An electron in a crystal behaves like a wave, described by an arrow $k$: its direction is the direction of the wave, and its length grows as the wavelength shrinks. The allowed energies form bands, each a smooth function of $k$. To find the smallest energy that lifts an electron from a full band to the empty one above, a computer needs the highest point of the lower band and the lowest point of the upper one, wherever each occurs.

The hunt for the highest point can be split into two loops. The inner loop walks outward from $k=0$ along a straight line and notes the greatest height. The outer loop turns the line and repeats the walk. Here it is at work on a simplified model of a crystal like grey tin, with round numbers in place of measured ones. The crystal is a film stretched by 0.1% in both directions of its plane, and the angles are measured from the line perpendicular to the film.

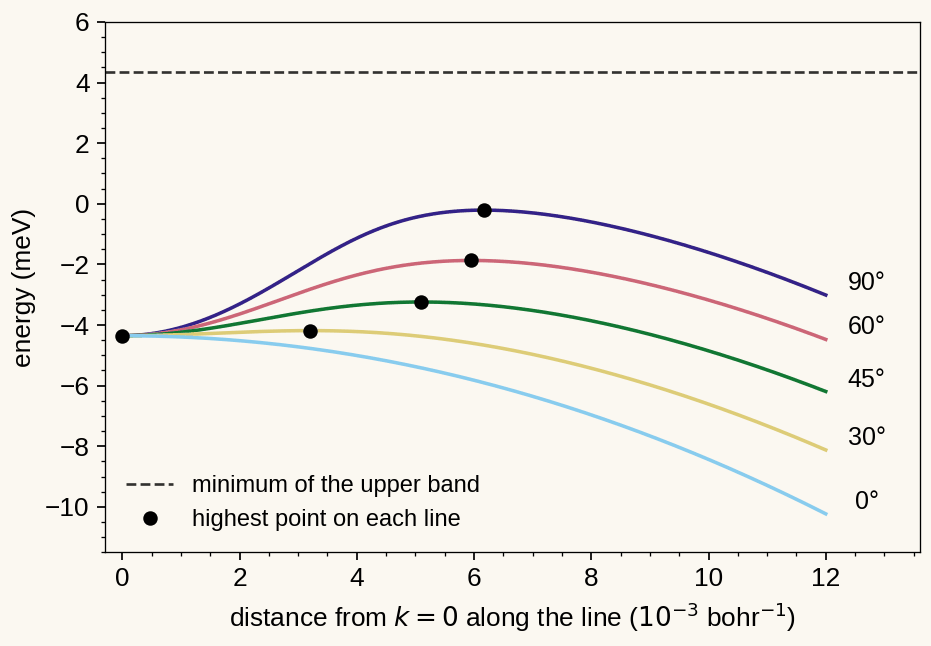

The curves show the lower band; of the upper band only the minimum is drawn, and it lies at $k=0$. Suppose the outer loop had a single setting, 0°. The light blue curve only descends, so its highest point is its start, and the energy gap comes out as about 8.7 meV. Now let the line turn. The black dots climb, and the distance from the highest of them to the dashed line is the true gap of this model. Measure it on the energy axis: it is only a little more than half the first answer.

**How far to turn before a hill appears.** The dots show that it happens somewhere between 0° and 30°. A short calculation finds the place. The lower band lies below the midpoint of the two bands by half their separation. Close to $k=0$, in atomic units, the midpoint rises as $6.3k^2$ in every direction. Half the separation changes by $3.9(3\cos^2\alpha-1)k^2$, where $\alpha$ is the angle of the line. The lower band goes uphill if the midpoint wins:

$$6.3>3.9(3\cos^2\alpha-1).$$

This requires $\cos^2\alpha<0.872$, or an angle greater than about 21°. A search confined to a narrower cone around the perpendicular would find no hill at all, however finely it sampled the lines.

**How far to walk.** Stop at 2 on the horizontal axis, and the dark blue curve has reached only about −3.3 meV. The program would report a gap of $4.35+3.3\approx7.7$ meV. A best value at the very end of a walk is a warning that the walk was too short. Once the walk has passed the top, extra length gains nothing, because in this model each line has at most one hill.

**How large a step to take.** With steps of 4 units, the walk along the dark blue curve lands at 0, 4, 8 and 12. Its best height is about −0.6 meV, roughly 0.4 meV short of the summit. That is a mild penalty for such coarse steps, since a smooth hilltop is nearly flat. Compare it with the cost of leaving out the 90° line and settling for the salmon dot: the loss is about four times as large. With these settings, an extra direction is worth more than extra points along a line.

**Where to start.** A faster program might skip the grid and simply follow the slope uphill. Look at the left edge, where all five curves set off horizontally. A climber placed exactly at $k=0$ feels no slope and stays there, although the ground rises along four of the five lines. The point is a saddle: a summit along the light blue line and the bottom of a dip along the dark blue one. The cure is to start a little to the side, in several directions, or to test how the surface curves as well as how it slopes.

The five lines shown lie in one plane. A complete search also rotates that plane about the perpendicular to the film; for this model, doing so finds no higher summit than the dark blue one. That summit lies away from $k=0$, while the upper band has its minimum there. The smallest energy step therefore joins two different electron waves, which is why comparing the bands at one value of $k$ could not find it.